\section{Moir\'e period of two twisted and mismatched hexagonal layers}

When two parallel crystalline layers differ in lattice constant or in orientation, the position of the unit cells of one layer relative to those of the other changes from place to place. The translations that restore this relative position form the \emph{moir\'e lattice}. We construct this lattice in real space, obtain its lattice constant $L$ and its orientation, and then show that its reciprocal lattice is generated by differences of the reciprocal vectors of the two layers.

\subsection{Premises and conventions}

Positions are projected onto the plane of the layers and written as column vectors in Cartesian axes $x,y$. The unit matrix is $\mathsf{1}$, a superscript $\mathrm{T}$ denotes the transpose, and angles are positive counterclockwise. A rotation through the angle $\theta$ is the matrix
\begin{equation}
\mathsf{R}(\theta)=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},
\qquad
\mathsf{R}(\theta)^{-1}=\mathsf{R}(\theta)^{\mathrm{T}}=\mathsf{R}(-\theta).
\label{eq:rot}
\end{equation}
The derivation rests on four premises.

(i) Each layer is flat, infinite and rigid: its atoms sit at the positions of a perfect two-dimensional crystal, and neither layer deforms the other. The arrangement of the atoms within a unit cell is arbitrary.

(ii) Layer 1 has a hexagonal Bravais lattice $\Lambda$ with lattice constant $a$ and a lattice point at the origin. Its lattice vectors are $\mathbf{t}=n_1\mathbf{a}_1+n_2\mathbf{a}_2$, with integers $n_1,n_2$ and
\begin{equation}
\mathbf{a}_1=a\begin{pmatrix}1\\0\end{pmatrix},
\qquad
\mathbf{a}_2=a\begin{pmatrix}1/2\\ \sqrt{3}/2\end{pmatrix}.
\label{eq:prim}
\end{equation}
Since $|\mathbf{t}|^2=a^2(n_1^2+n_1n_2+n_2^2)$ and the bracket is a positive integer for $\mathbf{t}\neq\mathbf{0}$, the lattice constant $a$ is the length of the shortest nonzero lattice vector.

(iii) Layer 2 has a hexagonal Bravais lattice with lattice constant $a'=(1+s)a$, where the mismatch $s>-1$ is measured relative to layer 1. It is turned through the twist angle $\theta$ and has a lattice point at $\mathbf{d}$. Its primitive vectors are therefore
\begin{equation}
\mathbf{a}_i'=\mathsf{A}\,\mathbf{a}_i,
\qquad
\mathsf{A}=(1+s)\,\mathsf{R}(\theta),
\qquad i=1,2,
\label{eq:A}
\end{equation}
and its lattice points are $\mathbf{d}+\mathsf{A}\mathbf{t}$ with $\mathbf{t}$ in $\Lambda$.

(iv) The twist lies in the interval $|\theta|\le\pi/6$, and $s$ and $\theta$ are not both zero.

The interval in (iv) amounts to a choice of primitive vectors. A rotation through $\pi/3$ sends $\mathbf{a}_1$ to $\mathbf{a}_2$ and $\mathbf{a}_2$ to $\mathbf{a}_2-\mathbf{a}_1$, which is again a primitive pair, so it maps a hexagonal Bravais lattice onto itself. Any twist can thus be brought into the interval by subtracting a multiple of $\pi/3$. The subtracted rotation is absorbed into the arrangement of atoms within the cell of layer 2, which (i) leaves free. With this choice $\mathbf{a}_1'$ is a shortest lattice vector of layer 2 that makes the smallest angle with $\mathbf{a}_1$.

\subsection{The local registry}

To compare the layers at a point $\mathbf{r}$, we express that point in the fractional coordinates of each:
\begin{equation}
\mathbf{r}=\xi_1\mathbf{a}_1+\xi_2\mathbf{a}_2
=\mathbf{d}+\xi_1'\mathbf{a}_1'+\xi_2'\mathbf{a}_2'.
\label{eq:frac}
\end{equation}
The numbers $\xi_i$, taken modulo 1, say where $\mathbf{r}$ lies within a cell of layer 1, and the $\xi_i'$ say the same for layer 2. The differences $\xi_i-\xi_i'$, taken modulo 1, therefore specify how the cells of the two layers are placed relative to each other at $\mathbf{r}$. We collect them into the \emph{registry vector}
\begin{equation}
\mathbf{u}(\mathbf{r})=(\xi_1-\xi_1')\,\mathbf{a}_1+(\xi_2-\xi_2')\,\mathbf{a}_2 ,
\label{eq:udef}
\end{equation}
and say that two points have the same stacking when their registry vectors differ by a vector of $\Lambda$.

The first form of Eq.~\eqref{eq:frac} gives $\sum_i\xi_i\mathbf{a}_i=\mathbf{r}$. Subtracting $\mathbf{d}$ from the second form and applying $\mathsf{A}^{-1}$ gives $\sum_i\xi_i'\mathbf{a}_i=\mathsf{A}^{-1}(\mathbf{r}-\mathbf{d})$. Hence
\begin{equation}
\mathbf{u}(\mathbf{r})=\mathsf{M}\,\mathbf{r}+\mathsf{A}^{-1}\mathbf{d},
\qquad
\mathsf{M}=\mathsf{1}-\mathsf{A}^{-1}.
\label{eq:u}
\end{equation}
The meaning of $\mathbf{u}$ is seen at a lattice point of layer 2. For $\mathbf{r}=\mathbf{d}+\mathsf{A}\mathbf{t}$ we have $\mathsf{A}^{-1}(\mathbf{r}-\mathbf{d})=\mathbf{t}$, so that $\mathbf{u}=\mathbf{r}-\mathbf{t}$. This is the displacement of that lattice point from the lattice point $\mathbf{t}$ of layer 1. Equation~\eqref{eq:u} interpolates these displacements linearly over the whole plane.

A translation by $\mathbf{T}$ changes the registry vector by
\begin{equation}
\mathbf{u}(\mathbf{r}+\mathbf{T})-\mathbf{u}(\mathbf{r})=\mathsf{M}\,\mathbf{T},
\label{eq:du}
\end{equation}
which depends neither on $\mathbf{r}$ nor on $\mathbf{d}$. The translation thus restores the stacking at all points at once when
\begin{equation}
\mathsf{M}\,\mathbf{T}\in\Lambda ,
\label{eq:cond}
\end{equation}
and at no point otherwise. The set of vectors $\mathbf{T}$ that satisfy Eq.~\eqref{eq:cond} is, by definition, the moir\'e lattice.

\subsection{Lattice constant and orientation}

Solving Eq.~\eqref{eq:cond} requires the inverse of $\mathsf{M}$. By Eqs.~\eqref{eq:rot} and \eqref{eq:A}, $\mathsf{A}^{-1}=\mathsf{R}(-\theta)/(1+s)$, and so
\begin{equation}
\mathsf{M}=\frac{1}{1+s}
\begin{pmatrix}1+s-\cos\theta&-\sin\theta\\ \sin\theta&1+s-\cos\theta\end{pmatrix}.
\label{eq:M}
\end{equation}
The two columns of the matrix in parentheses are orthogonal and have the same length $D$, where
\begin{equation}
D^2=(1+s-\cos\theta)^2+\sin^2\theta=(1+s)^2+1-2(1+s)\cos\theta .
\label{eq:D1}
\end{equation}
The second equality uses $\cos^2\theta+\sin^2\theta=1$. Writing $(1+s)^2+1=s^2+2(1+s)$, and then $1-\cos\theta=2\sin^2(\theta/2)$, we obtain
\begin{equation}
D^2=s^2+2(1+s)(1-\cos\theta)=s^2+4(1+s)\sin^2\frac{\theta}{2}.
\label{eq:D2}
\end{equation}
Both terms are non-negative because $s>-1$. The first is positive for $s\neq0$ and the second for $0<|\theta|\le\pi/6$, so premise (iv) ensures $D>0$.

By Eq.~\eqref{eq:D1} the squares of $(1+s-\cos\theta)/D$ and $\sin\theta/D$ add up to 1. We may therefore define an angle $\varphi$, modulo $2\pi$, by
\begin{equation}
\cos\varphi=\frac{1+s-\cos\theta}{D},
\qquad
\sin\varphi=-\frac{\sin\theta}{D}.
\label{eq:phi}
\end{equation}
Substitution into Eq.~\eqref{eq:M} shows that $\mathsf{M}$ is a rotation multiplied by a positive number, and its inverse follows at once:
\begin{equation}
\mathsf{M}=\frac{D}{1+s}\,\mathsf{R}(-\varphi),
\qquad
\mathsf{M}^{-1}=\frac{1+s}{D}\,\mathsf{R}(\varphi).
\label{eq:Minv}
\end{equation}
The solutions of Eq.~\eqref{eq:cond} are the vectors $\mathsf{M}^{-1}\mathbf{t}$ with $\mathbf{t}$ in $\Lambda$, that is,
\begin{equation}
\mathbf{T}=n_1\mathbf{L}_1+n_2\mathbf{L}_2,
\qquad
\mathbf{L}_i=\mathsf{M}^{-1}\mathbf{a}_i=\frac{1+s}{D}\,\mathsf{R}(\varphi)\,\mathbf{a}_i .
\label{eq:Li}
\end{equation}
A rotation combined with a uniform scaling preserves angles and multiplies all lengths by one factor. The moir\'e lattice is therefore hexagonal, it is turned through $\varphi$ relative to layer 1, and its shortest nonzero vectors have the length $(1+s)a/D$. With Eq.~\eqref{eq:D2}, the moir\'e lattice constant is
\begin{equation}
\boxed{\;L=\frac{(1+s)\,a}{\sqrt{2(1+s)(1-\cos\theta)+s^2}}\;}
\label{eq:L}
\end{equation}
This result holds under premises (i)--(iv); no expansion in $s$ or $\theta$ has been made.

Multiplying numerator and denominator by $a$ and using Eq.~\eqref{eq:D1} puts the result in the form
\begin{equation}
L=\frac{a\,a'}{\sqrt{a^2+a'^{\,2}-2aa'\cos\theta}} .
\label{eq:Lsym}
\end{equation}
It is unchanged when $a$ and $a'$ are exchanged and $\theta$ is reversed, so the period does not depend on which layer is called layer 1. A hexagonal cell of side $L$ has the area $\sqrt{3}L^2/2$. The ratios of the moir\'e cell area to the cell areas of layers 1 and 2 are consequently
\begin{equation}
N_1=\frac{L^2}{a^2}=\frac{(1+s)^2}{D^2},
\qquad
N_2=\frac{L^2}{a'^{\,2}}=\frac{1}{D^2}.
\label{eq:N}
\end{equation}

The offset $\mathbf{d}$ enters neither $L$ nor $\varphi$, but it fixes where the pattern lies. The points at which the cells of the two layers are in register, $\mathbf{u}(\mathbf{r})=\mathbf{t}$, follow from Eq.~\eqref{eq:u} as
\begin{equation}
\mathbf{r}=\mathsf{M}^{-1}\mathbf{t}-\mathsf{M}^{-1}\mathsf{A}^{-1}\mathbf{d}
=\mathsf{M}^{-1}\mathbf{t}-\frac{1}{D}\,\mathsf{R}(\varphi-\theta)\,\mathbf{d}.
\label{eq:slide}
\end{equation}
Sliding layer 2 through a distance $|\mathbf{d}|$ thus translates the whole pattern through the distance $|\mathbf{d}|/D$.

\subsection{The moir\'e lattice in reciprocal space}

We define reciprocal primitive vectors by $\mathbf{b}_i\cdot\mathbf{a}_j=2\pi\delta_{ij}$. For the vectors of Eq.~\eqref{eq:prim} this gives
\begin{equation}
\mathbf{b}_1=\frac{2\pi}{a}\begin{pmatrix}1\\-1/\sqrt{3}\end{pmatrix},
\qquad
\mathbf{b}_2=\frac{2\pi}{a}\begin{pmatrix}0\\2/\sqrt{3}\end{pmatrix},
\qquad
b=|\mathbf{b}_i|=\frac{4\pi}{\sqrt{3}\,a}.
\label{eq:b}
\end{equation}
The reciprocal vectors of layer 2 are
\begin{equation}
\mathbf{b}_i'=(\mathsf{A}^{-1})^{\mathrm{T}}\,\mathbf{b}_i=\frac{\mathsf{R}(\theta)\,\mathbf{b}_i}{1+s},
\label{eq:bp}
\end{equation}
because then $\mathbf{b}_i'\cdot\mathbf{a}_j'=\mathbf{b}_i\cdot\mathsf{A}^{-1}\mathsf{A}\,\mathbf{a}_j=2\pi\delta_{ij}$. The reciprocal lattice turns in the same sense as the direct lattice and is scaled by the inverse factor. Consider now the differences
\begin{equation}
\mathbf{g}_i=\mathbf{b}_i-\mathbf{b}_i'=\mathsf{M}^{\mathrm{T}}\mathbf{b}_i
=\frac{D}{1+s}\,\mathsf{R}(\varphi)\,\mathbf{b}_i .
\label{eq:g}
\end{equation}
They satisfy $\mathbf{g}_i\cdot\mathbf{L}_j=\mathbf{b}_i\cdot\mathsf{M}\mathsf{M}^{-1}\mathbf{a}_j=2\pi\delta_{ij}$, so they are the reciprocal primitive vectors of the moir\'e lattice. Their common length $g$ also follows from the law of cosines, applied to the triangle whose sides $b$ and $b/(1+s)$ enclose the angle $|\theta|$:
\begin{equation}
g^2=b^2\left[1+\frac{1}{(1+s)^2}-\frac{2\cos\theta}{1+s}\right]=\frac{b^2D^2}{(1+s)^2},
\qquad
g=\frac{4\pi}{\sqrt{3}\,L}.
\label{eq:glen}
\end{equation}
Thus $g$ is related to $L$ as $b$ is to $a$.

The vectors $\mathbf{g}_i$ are the wave vectors of beats between the layers. The product of a density wave of layer 1 and the corresponding wave of layer 2 is
\begin{equation}
\begin{split}
2\cos(\mathbf{b}_i\cdot\mathbf{r})\,\cos\bigl[\mathbf{b}_i'\cdot(\mathbf{r}-\mathbf{d})\bigr]
={}&\cos\bigl[\mathbf{g}_i\cdot\mathbf{r}+\mathbf{b}_i'\cdot\mathbf{d}\bigr]\\
&+\cos\bigl[(\mathbf{b}_i+\mathbf{b}_i')\cdot\mathbf{r}-\mathbf{b}_i'\cdot\mathbf{d}\bigr].
\end{split}
\label{eq:beat}
\end{equation}
By Eqs.~\eqref{eq:u}, \eqref{eq:bp} and \eqref{eq:g}, the phase of the first term on the right equals $\mathbf{b}_i\cdot\mathbf{u}(\mathbf{r})$. The beat is therefore a function of the registry and repeats on the moir\'e lattice.

Premise (iv) makes this beat the longest one between the first shells of the two reciprocal lattices. The first shell of layer 1 consists of the six vectors $\pm\mathbf{b}_1$, $\pm\mathbf{b}_2$ and $\pm(\mathbf{b}_1+\mathbf{b}_2)$, of length $b$ and spaced by $\pi/3$ in direction; that of layer 2 is built in the same way from the $\mathbf{b}_i'$. Each shell contains the negative of each of its members, so sums of vectors are included among the differences. The angle from a vector of the first shell of layer 1 to one of layer 2 is $\theta+k\pi/3$ with integer $k$, and the squared length of their difference is given by Eq.~\eqref{eq:glen} with this angle in place of $\theta$. That length is smallest when the cosine is largest, which for $|\theta|\le\pi/6$ is the case at $k=0$. At $|\theta|=\pi/6$ a second pairing has the same cosine and gives the same $L$.

The same matrix relates the corners of the Brillouin zones. The reciprocal lattice points $\mathbf{0}$, $\mathbf{b}_1$ and $\mathbf{b}_1+\mathbf{b}_2$ form an equilateral triangle of side $b$. Its centre $\mathbf{K}=(2\mathbf{b}_1+\mathbf{b}_2)/3$ is equidistant from these three nearest lattice points and is thus a zone corner of layer 1, with $|\mathbf{K}|=4\pi/(3a)$. The corresponding corner of layer 2 is $\mathbf{K}'=(2\mathbf{b}_1'+\mathbf{b}_2')/3$, and
\begin{equation}
\mathbf{K}-\mathbf{K}'=\frac{2\mathbf{g}_1+\mathbf{g}_2}{3},
\qquad
|\mathbf{K}-\mathbf{K}'|=\frac{4\pi}{3L}.
\label{eq:K}
\end{equation}
The separation of the two corners is itself a corner vector of the moir\'e Brillouin zone.

\subsection{Special cases and dependence on twist}

\paragraph{Equal lattices.}
For $s=0$, Eq.~\eqref{eq:D2} gives $D=2|\sin(\theta/2)|$, and Eq.~\eqref{eq:L} reduces to
\begin{equation}
L_{\mathrm{eq}}=\frac{a}{2\,|\sin(\theta/2)|}.
\label{eq:Leq}
\end{equation}
For $\theta>0$ the half-angle formulas turn Eq.~\eqref{eq:phi} into $\cos\varphi=\sin(\theta/2)$ and $\sin\varphi=-\cos(\theta/2)$, so that $\varphi=\theta/2-\pi/2$. The vector $\mathbf{L}_1$ is then perpendicular to the bisector of $\mathbf{a}_1$ and $\mathbf{a}_1'$.

\paragraph{Aligned lattices.}
For $\theta=0$ we have $D=|s|$, and the period is
\begin{equation}
L_0=\frac{(1+s)\,a}{|s|}=\frac{a\,a'}{|a'-a|}.
\label{eq:L0}
\end{equation}
Equation~\eqref{eq:phi} gives $\varphi=0$ for $s>0$ and $\varphi=\pi$ for $s<0$, so the moir\'e axes are parallel to the crystal axes. Since $|L_0/a-L_0/a'|=1$, the layer with the smaller lattice constant gains one lattice spacing on the other over each moir\'e period.

\paragraph{Twist at fixed mismatch.}
For $s\neq0$, dividing Eq.~\eqref{eq:L} by Eq.~\eqref{eq:L0} gives
\begin{equation}
\frac{L}{L_0}=\left[1+\frac{4(1+s)}{s^2}\,\sin^2\frac{\theta}{2}\right]^{-1/2}.
\label{eq:ratio}
\end{equation}
The right side is even in $\theta$ and decreases strictly with $|\theta|$ over the interval of premise (iv). The aligned value $L_0$ is therefore the largest period that a given mismatch allows, whereas $L_{\mathrm{eq}}$ grows without bound as $\theta\to0$. Because the decrease is strict, a known period determines the magnitude of the twist:
\begin{equation}
\sin\frac{|\theta|}{2}=\frac{|s|}{2\sqrt{1+s}}\,\sqrt{\frac{L_0^2}{L^2}-1}.
\label{eq:inverse}
\end{equation}
In particular, the period falls to $L_0/2$ at the twist
\begin{equation}
\theta_{1/2}=2\arcsin\frac{\sqrt{3}\,|s|}{2\sqrt{1+s}},
\label{eq:half}
\end{equation}
provided that this angle does not exceed $\pi/6$. The orientation obeys $\tan\varphi=-\sin\theta/(1+s-\cos\theta)$. Differentiating at $\theta=0$, where $\tan\varphi=0$, yields
\begin{equation}
\left.\frac{d\varphi}{d\theta}\right|_{\theta=0}=-\frac{1}{s}.
\label{eq:dphi}
\end{equation}
Near alignment the orientation thus changes in first order in $\theta$ and the period in second order. For $s>0$ the moir\'e lattice starts to turn in the sense opposite to that of layer 2.

\paragraph{Small twist.}
Replacing $2(1-\cos\theta)$ by $\theta^2$, with $\theta$ in radians, defines the approximation
\begin{equation}
L_{\mathrm{app}}=\frac{(1+s)\,a}{\sqrt{s^2+(1+s)\,\theta^2}}.
\label{eq:Lapp}
\end{equation}
Its error can be bounded. Taylor's theorem with the Lagrange remainder gives $2(1-\cos\theta)=\theta^2-(\theta^4/12)\cos\eta$ for some $\eta$ between $0$ and $\theta$, and $0<\cos\eta\le1$ by premise (iv). Hence $D^2$ is at most $s^2+(1+s)\theta^2$ and at least $(1-\theta^2/12)$ times this quantity. It follows that
\begin{equation}
1\le\frac{L}{L_{\mathrm{app}}}\le\left(1-\frac{\theta^2}{12}\right)^{-1/2}.
\label{eq:bound}
\end{equation}

\subsection{Moir\'e translations and common translations}

Equation~\eqref{eq:cond} requires that the registry repeat. For a translation $\mathbf{T}$ to carry each layer into itself, it must be a lattice vector of both, which means that $\mathbf{T}$ and $\mathsf{A}^{-1}\mathbf{T}$ both belong to $\Lambda$. Their difference $\mathsf{M}\mathbf{T}$ then belongs to $\Lambda$ as well, so every common translation is a moir\'e vector. Conversely, if a moir\'e vector $\mathbf{T}$ belongs to $\Lambda$, so does $\mathsf{A}^{-1}\mathbf{T}=\mathbf{T}-\mathsf{M}\mathbf{T}$, and $\mathbf{T}$ is a common translation. The common translations are therefore the intersection of the moir\'e lattice with $\Lambda$.

For aligned layers $\mathsf{M}=[s/(1+s)]\,\mathsf{1}$, and the moir\'e vectors are $\mathbf{T}=\mathbf{t}+\mathbf{t}/s$. Such a vector belongs to $\Lambda$ when $n_1/s$ and $n_2/s$ are both integers, and not otherwise. For irrational $s$ this forces $n_1=n_2=0$: the registry has the period $L_0$, but the layers have no nonzero translation in common. For $s=p/q$, with coprime integers $p$ and $q>0$, both $n_1$ and $n_2$ must be multiples of $p$. The common translations then form a hexagonal lattice with the constant
\begin{equation}
L_{\mathrm{c}}=|p|\,L_0=(q+p)\,a=q\,a',
\label{eq:Lc}
\end{equation}
which equals the moir\'e period for $|p|=1$ and exceeds it for $|p|>1$.

\subsection{Numerical illustration: graphene on aligned boron nitride}

We model a graphene channel (layer 1) on hexagonal boron nitride (layer 2) by two rigid hexagonal layers with the given mismatch $s=0.018$. For layer 1 we assume the round lattice constant $a=0.25$~nm, so that $a'=0.2545$~nm. The lengths and wave numbers below rest on this assumed value and are those of the model; the ratios and angles do not depend on it.

At alignment, Eq.~\eqref{eq:L0} gives
\begin{equation}
\frac{L_0}{a}=\frac{1+s}{s}=56.6,
\qquad
L_0=14.1\ \mathrm{nm}.
\label{eq:num}
\end{equation}
One period spans $56.6$ lattice spacings of the graphene layer and $55.6$ of the boron nitride layer, one fewer. By Eq.~\eqref{eq:N}, the moir\'e cell covers the area of about $3199$ cells of the first layer and $3086$ of the second. The moir\'e reciprocal vectors have the length $g=0.513$~nm$^{-1}$, compared with $b=29.0$~nm$^{-1}$ for layer 1, and by Eq.~\eqref{eq:K} the zone corners of the two layers are $0.296$~nm$^{-1}$ apart. Read as a rational number in lowest terms, the mismatch is $s=9/500$. Equation~\eqref{eq:Lc} then gives a common lattice constant of nine moir\'e periods, $L_{\mathrm{c}}=127$~nm.

Turning layer 2 away from alignment changes the period and the orientation according to Eqs.~\eqref{eq:L} and \eqref{eq:phi}. The last column of the table gives the period that Eq.~\eqref{eq:Leq} yields for the same $a$ and $\theta$ without mismatch.

\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ (degrees) & $L$ (nm) & $\varphi$ (degrees) & $L_{\mathrm{eq}}$ (nm)\\
\hline
$0$ & $14.1$ & $0$ & $\infty$\\
$0.5$ & $12.7$ & $-25.8$ & $28.6$\\
$1$ & $10.1$ & $-43.9$ & $14.3$\\
$2$ & $6.43$ & $-61.9$ & $7.16$\\
$5$ & $2.83$ & $-76.0$ & $2.87$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:bound}, $L$ exceeds the small-twist form $L_{\mathrm{app}}$ by no more than $0.032$ percent at any of these angles. A twist of $0.5^{\circ}$ shortens the period by $10.2$ percent and turns the moir\'e lattice clockwise through $25.8^{\circ}$. According to Eq.~\eqref{eq:half}, the period falls from its aligned maximum of $14.1$~nm to half that value at $\theta_{1/2}=1.77^{\circ}$.

The period levels off at $L_0$ for twists well below $\theta_{1/2}$, where the mismatch sets it, and falls nearly as $1/\theta$ well above $\theta_{1/2}$, where the twist does. The figure shows this crossover on logarithmic axes, with $L$ from Eq.~\eqref{eq:L} for $s=0.018$ and $L_{\mathrm{eq}}$ from Eq.~\eqref{eq:Leq}, both for $a=0.25$~nm. The two curves nearly coincide at large twist, but only $L_{\mathrm{eq}}$ grows without bound as the layers approach alignment.

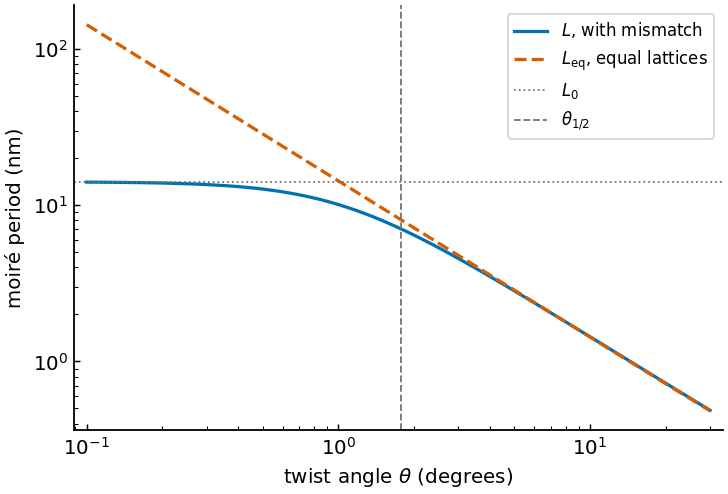

